# What makes the sum over negative-energy states finite?

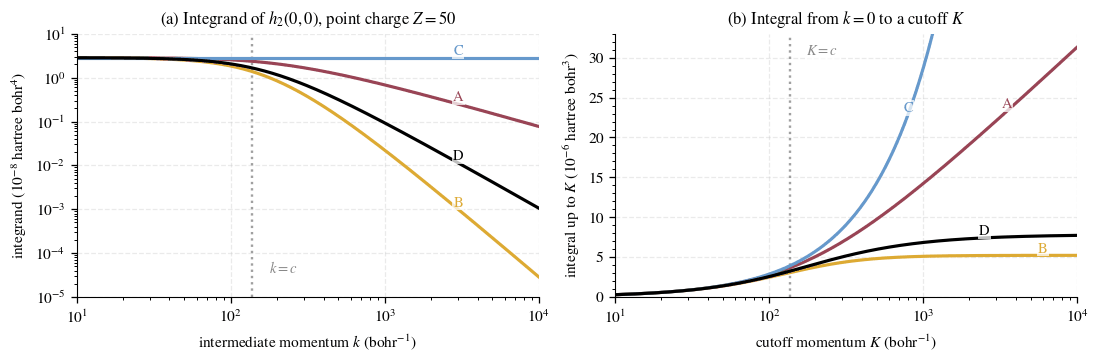

**The claim:** "States far away in energy hardly matter. The sum over negative-energy states converges because the energy gap to them keeps growing with momentum."

The sum in question comes from the Douglas–Kroll–Hess method, which turns the Dirac equation into a Hamiltonian for electrons alone. At second order in the potential, the negative-energy states push the electronic ones up. The figure evaluates one matrix element of this correction, for an electron at zero momentum near a point charge $Z=50$. Each intermediate momentum $k$ contributes

$$\frac{(\text{strength of the potential})^2\times(\text{coupling fraction})}{\text{energy gap}}.$$

With $E_k=\sqrt{c^2k^2+c^4}$ and $c\approx137$ in atomic units, the last two factors can each be set in two ways:

| | slow-electron form | exact form |
|---|---|---|
| coupling fraction | $k^2/4c^2$ | $(E_k-c^2)/2E_k$ |
| energy gap | $2c^2$ | $c^2+E_k$ |

Curve C uses the slow form for both, and B the exact form for both. The other two change one setting at a time: A has only the gap exact, D only the coupling.

## The test: curve A

If the claim were right, the growing gap alone would be enough, and A in panel (b) would level off. Follow it to the right edge.

It reads about 14 at $K=10^3$ and about 31 at $K=10^4$, so that one decade added 17. Panel (a) shows why no later decade will add much less: at large $k$, A drops by a factor of ten for each factor of ten in $k$. An integrand proportional to $1/k$ has a logarithm as its integral, which gains the same amount in every decade. Extend the cutoff to $10^5$ and the result lands just under 50. The growing gap slows the divergence of C, but doesn't remove it.

Now look at D, whose gap is frozen at $2c^2$ for every $k$. Its states never get any farther away, yet its integral flattens. The exact coupling is what makes the sum finite.

The reason lies in what the coupling fraction means. The electron at rest has only upper spinor components, and the potential doesn't mix upper with lower. It can therefore reach a negative-energy state only through that state's upper-component share, which is $(E_k-c^2)/2E_k$. This share never exceeds one half. The slow form $k^2/4c^2$ passes 1 at $k=2c\approx274$, and at $k=10^3$ it gives

$$\frac{10^6}{4\times137^2}\approx13,$$

a "share" of 1300%. Curves A and C diverge because they go on counting such impossible shares.

## What the gap does instead

The gap still matters for the value. Compare the heights of D and B at the right edge of panel (b): freezing the gap makes the correction about half as large again as it should be. It also makes the result settle later. By $K=10^3$, B is almost flat, while D still has a visible climb ahead.

So the two settings have different jobs here. The exact coupling decides whether there is a limit at all; the exact gap then corrects its value and brings it within reach of a lower cutoff.

This has a practical side. Any calculation that stops at a finite $K$ returns a finite number, even with the settings of A. A single run can't tell you whether that number means anything. Raise the cutoff tenfold, then tenfold again, and see whether the increments shrink.